# Carrier profile in an undoped cylindrical body

## Statement

**Premises.** A long cylinder of radius $R$ and uniform permittivity $\varepsilon$ contains mobile electrons as its sole charge: no ionised dopants, no holes, no trapped charge. The potential $\psi$ depends on the radius $r$ alone and is smooth on the axis. The electrons obey Boltzmann statistics at temperature $T$, with a quasi-Fermi level that is constant over the cross-section. The elementary charge $q$ is positive, $k$ is the Boltzmann constant, and $\psi$ is zero where the electron density equals the intrinsic density $n_i$. Hence

$$n(r)=n_i\,e^{q\psi(r)/kT}.$$

**Result.** Let $n_0=n(0)$ be the axis density. Then

$$n(r)=\frac{n_0}{\left(1-\dfrac{r^2}{8L^2}\right)^2},\qquad L^2=\frac{\varepsilon kT}{q^2n_0}. \tag{1}$$

The axis density obeys

$$n_0<n_{\max}=\frac{8\varepsilon kT}{q^2R^2} \tag{2}$$

at any gate voltage. If the body holds $N$ electrons per unit length, then

$$n_0=n_{\max}\frac{N}{N+N_*},\qquad N_*=\pi R^2n_{\max}=\frac{8\pi\varepsilon kT}{q^2}. \tag{3}$$

**Setting.** The numbers below belong to a model of an undoped polysilicon wire with traps neglected. Its radius is 40 nm and its temperature is 300 K. The relative permittivity is an assumed 12, and the intrinsic density is an assumed 10¹⁰ $\mathrm{cm^{-3}}$. The gate induces a given line density $N$ of 2 × 10⁷ $\mathrm{cm^{-1}}$. The task is to find the axis density. For this model, $n_{\max}$ is 8.57 × 10¹⁶ $\mathrm{cm^{-3}}$ and $N_*$ is 4.31 × 10⁶ $\mathrm{cm^{-1}}$.

## Wrong attempt

**This derivation is wrong, and so is its answer.** The superscript w marks its results.

Measure the potential from its axis value $\psi_0$ and set $u=q(\psi-\psi_0)/kT$, so that $n=n_0e^u$. Take as the length scale the intrinsic Debye length, defined here for one carrier type by

$$L_i^2=\frac{\varepsilon kT}{q^2n_i}.$$

The Poisson equation is then written as

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)=\frac{e^u}{L_i^2}. \tag{W1}$$

With $u(0)=0$ and $u'(0)=0$, its solution gives

$$n^{\rm w}(r)=\frac{n_0^{\rm w}}{\left(1-\dfrac{r^2}{8L_i^2}\right)^2}. \tag{W2}$$

Write $\beta_i=R^2/(8L_i^2)$. Integration over the cross-section gives

$$N=\int_0^R2\pi r\,n^{\rm w}\,dr=\frac{\pi R^2n_0^{\rm w}}{1-\beta_i},
\qquad n_0^{\rm w}=\frac{N(1-\beta_i)}{\pi R^2}. \tag{W3}$$

In the model wire $L_i$ is 4.14 × 10⁴ nm and $\beta_i$ is 1.17 × 10⁻⁷. The attempt therefore reports an axis density of 3.98 × 10¹⁷ $\mathrm{cm^{-3}}$. Its surface density exceeds this by a fraction of 2.33 × 10⁻⁷, so the profile is almost flat.

The condition for a finite profile, $R^2<8L_i^2$, does not contain $n_0^{\rm w}$. The attempt concludes that the axis density rises in proportion to $N$ and has no ceiling. Both the number and the conclusion are wrong.

## Symptom

The electron count can be read from the surface field as well as from the density. Gauss's law for a cylinder just inside the surface requires

$$2\pi R\,\varepsilon\left.\frac{d\psi}{dr}\right|_{R}=qN. \tag{4}$$

The sign follows from the outward field $-d\psi/dr$ and the enclosed charge $-qN$ per unit length.

The wrong profile has $u=-2\ln[1-r^2/(8L_i^2)]$, and hence

$$R\,u'(R)=\frac{4\beta_i}{1-\beta_i}.$$

Inserted into (4), this slope corresponds to the line density

$$N_E=\frac{2\pi\varepsilon kT}{q^2}\,\frac{4\beta_i}{1-\beta_i}
=\frac{\pi R^2n_i}{1-\beta_i}.$$

Division by (W3) gives

$$\frac{N_E}{N}=\frac{n_i}{n_0^{\rm w}}. \tag{5}$$

The two counts agree if and only if $n_0^{\rm w}=n_i$. In the model wire the field accounts for 0.503 $\mathrm{cm^{-1}}$, whereas the density was normalised to 2 × 10⁷ $\mathrm{cm^{-1}}$. The attempt contains electrons whose charge does not appear in its own field.

## Faulty line

The fault is in (W1). With $\rho=-qn$, the Poisson equation reads

$$\frac1r\frac{d}{dr}\left(r\frac{d\psi}{dr}\right)=\frac{qn}{\varepsilon}.$$

Multiplication by $q/kT$ and substitution of $n=n_0e^u$ give

$$\frac1r\frac{d}{dr}\left(r\frac{du}{dr}\right)
=\frac{q^2n_0}{\varepsilon kT}\,e^u=\frac{e^u}{L^2}. \tag{6}$$

The density in the prefactor must be the density at the point where the exponent is zero. Here that point is the axis, so the density is $n_0$.

The intrinsic length belongs to a different variable, $w=q\psi/kT$, for which $n=n_ie^w$. The equation for $w$ does have the prefactor $1/L_i^2$, but its axis condition is $w(0)=\ln(n_0/n_i)$. Since $e^w=(n_0/n_i)e^u$ and $n_0/(n_iL_i^2)=1/L^2$, that route also leads to (6). Equation (W1) combines the prefactor of one variable with the axis condition of the other.

## Mended derivation

**Step 1: reduce the order.** Define

$$Q(r)=r\frac{du}{dr},\qquad g(r)=\frac{r^2e^u}{L^2}.$$

Equation (6) becomes $rQ'=g$. Differentiation of $g$ gives $rg'=g(2+Q)$. For $r>0$ the function $g$ is positive, so $Q$ increases strictly and can serve as the independent variable:

$$\frac{dg}{dQ}=2+Q.$$

Smoothness on the axis makes both $Q$ and $g$ vanish at $r=0$. Therefore

$$g=2Q+\frac{Q^2}{2},\qquad r\frac{dQ}{dr}=\frac{Q(Q+4)}{2}. \tag{7}$$

**Step 2: integrate.** Separation of variables gives

$$\frac12\ln\frac{Q}{Q+4}=\ln r+\text{constant},$$

and hence, with a positive constant $a$,

$$\frac{Q}{Q+4}=ar^2,\qquad Q=\frac{4ar^2}{1-ar^2}.$$

**Step 3: fix the constant.** Near the axis $e^u\to1$, so $rQ'=g$ gives $Q\to r^2/(2L^2)$. The solution gives $Q\to4ar^2$. Comparison yields $a=1/(8L^2)$.

**Step 4: recover the density.** From $e^u=L^2rQ'/r^2$ and

$$rQ'=\frac{8ar^2}{(1-ar^2)^2}$$

it follows that

$$e^u=\frac{8aL^2}{(1-ar^2)^2}=\frac{1}{\left(1-\dfrac{r^2}{8L^2}\right)^2}.$$

Multiplication by $n_0$ proves (1). Each step was forced by the equation and by smoothness on the axis, so no other smooth solution has the same $n_0$.

**Step 5: obtain the bound.** Let

$$\beta=\frac{R^2}{8L^2}=\frac{n_0}{n_{\max}}.$$

If $\beta\ge1$, the density diverges at $r=\sqrt8\,L\le R$, inside the body or on its surface. A finite density throughout the body therefore requires $\beta<1$, which is (2). The gate voltage acts through the boundary condition at $r=R$ and does not enter this argument. The bound thus holds at every gate voltage for which the premises hold.

**Step 6: relate the axis density to the line density.** Because

$$\frac{d}{dr}\left(\frac{r^2}{1-ar^2}\right)=\frac{2r}{(1-ar^2)^2},$$

integration of (1) over the cross-section gives

$$N=\frac{\pi R^2n_0}{1-\beta}=N_*\frac{\beta}{1-\beta}. \tag{8}$$

Solving for $\beta$ gives $\beta=N/(N+N_*)$, which proves (3). As $N\to\infty$, $\beta\to1$: the axis density approaches its ceiling without reaching it.

**Check by Gauss's law.** The mended slope is $Ru'(R)=4\beta/(1-\beta)$. Inserted into (4), it returns $N_*\beta/(1-\beta)$, the same $N$ as in (8). The symptom has disappeared.

## Size of the error

Let $\nu=N/N_*$, which is 4.64 in the model wire. Then $\beta=\nu/(1+\nu)$, and the correct axis and surface densities are

$$n_0=n_{\max}\frac{\nu}{1+\nu},\qquad
n(R)=\frac{n_0}{(1-\beta)^2}=n_{\max}\,\nu(1+\nu). \tag{9}$$

The correct axis density is 7.05 × 10¹⁶ $\mathrm{cm^{-3}}$, with $L$ equal to 15.6 nm. The wrong value, 3.98 × 10¹⁷ $\mathrm{cm^{-3}}$, lies above the ceiling $n_{\max}$.

The correct axis density levels off below $n_{\max}$ as the line density grows, whereas the wrong one keeps rising in proportion to $N$. Both are plotted against $N$ at a fixed radius of 40 nm, a temperature of 300 K, a relative permittivity of 12 and an intrinsic density of 10¹⁰ $\mathrm{cm^{-3}}$. They nearly coincide for $N\ll N_*$ and part around $N_*$.

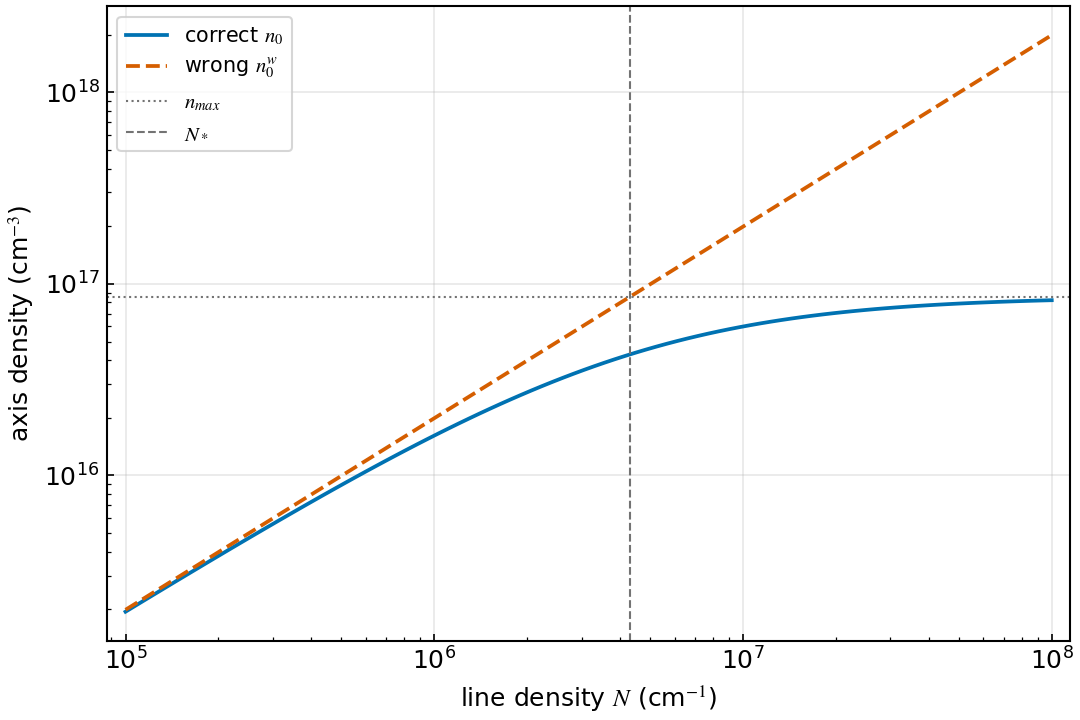

Comparison of (9) with (W2) and (W3) gives one factor for both ends of the profile:

$$\frac{n_0^{\rm w}}{n_0}=\frac{n(R)}{n^{\rm w}(R)}=F,\qquad F=(1-\beta_i)(1+\nu). \tag{10}$$

Here $F$ is 5.64. The slip overstates the axis density by this factor and understates the surface density by the same factor. The symmetry arises because, in both profiles, the mean density $N/(\pi R^2)$ is the geometric mean of the axis and surface densities.

| $r/R$ | correct $n$ ($\mathrm{cm^{-3}}$) | wrong $n^{\rm w}$ ($\mathrm{cm^{-3}}$) | $n^{\rm w}/n$ |
|---|---|---|---|
| 0 | 7.05 × 10¹⁶ | 3.98 × 10¹⁷ | 5.64 |
| 1/4 | 7.84 × 10¹⁶ | 3.98 × 10¹⁷ | 5.08 |
| 1/2 | 1.12 × 10¹⁷ | 3.98 × 10¹⁷ | 3.56 |
| 3/4 | 2.44 × 10¹⁷ | 3.98 × 10¹⁷ | 1.63 |
| 1 | 2.24 × 10¹⁸ | 3.98 × 10¹⁷ | 0.177 |

The potential rise from axis to surface follows from the logarithm of the density ratio:

$$\psi(R)-\psi(0)=\frac{2kT}{q}\ln(1+\nu).$$

Its correct value is 0.0895 V, whereas the wrong profile gives 6.03 × 10⁻⁹ V. At the same $N$ and the same quasi-Fermi level, the slip places the axis potential too high and the surface potential too low, each by $(kT/q)\ln F$, or 0.0447 V.

The error vanishes when $F=1$. By (10) this means $1/(1+\nu)=1-\beta_i$, hence $\beta=\beta_i$ and $n_0=n_i$. That is the one axis density at which $L$ and $L_i$ coincide.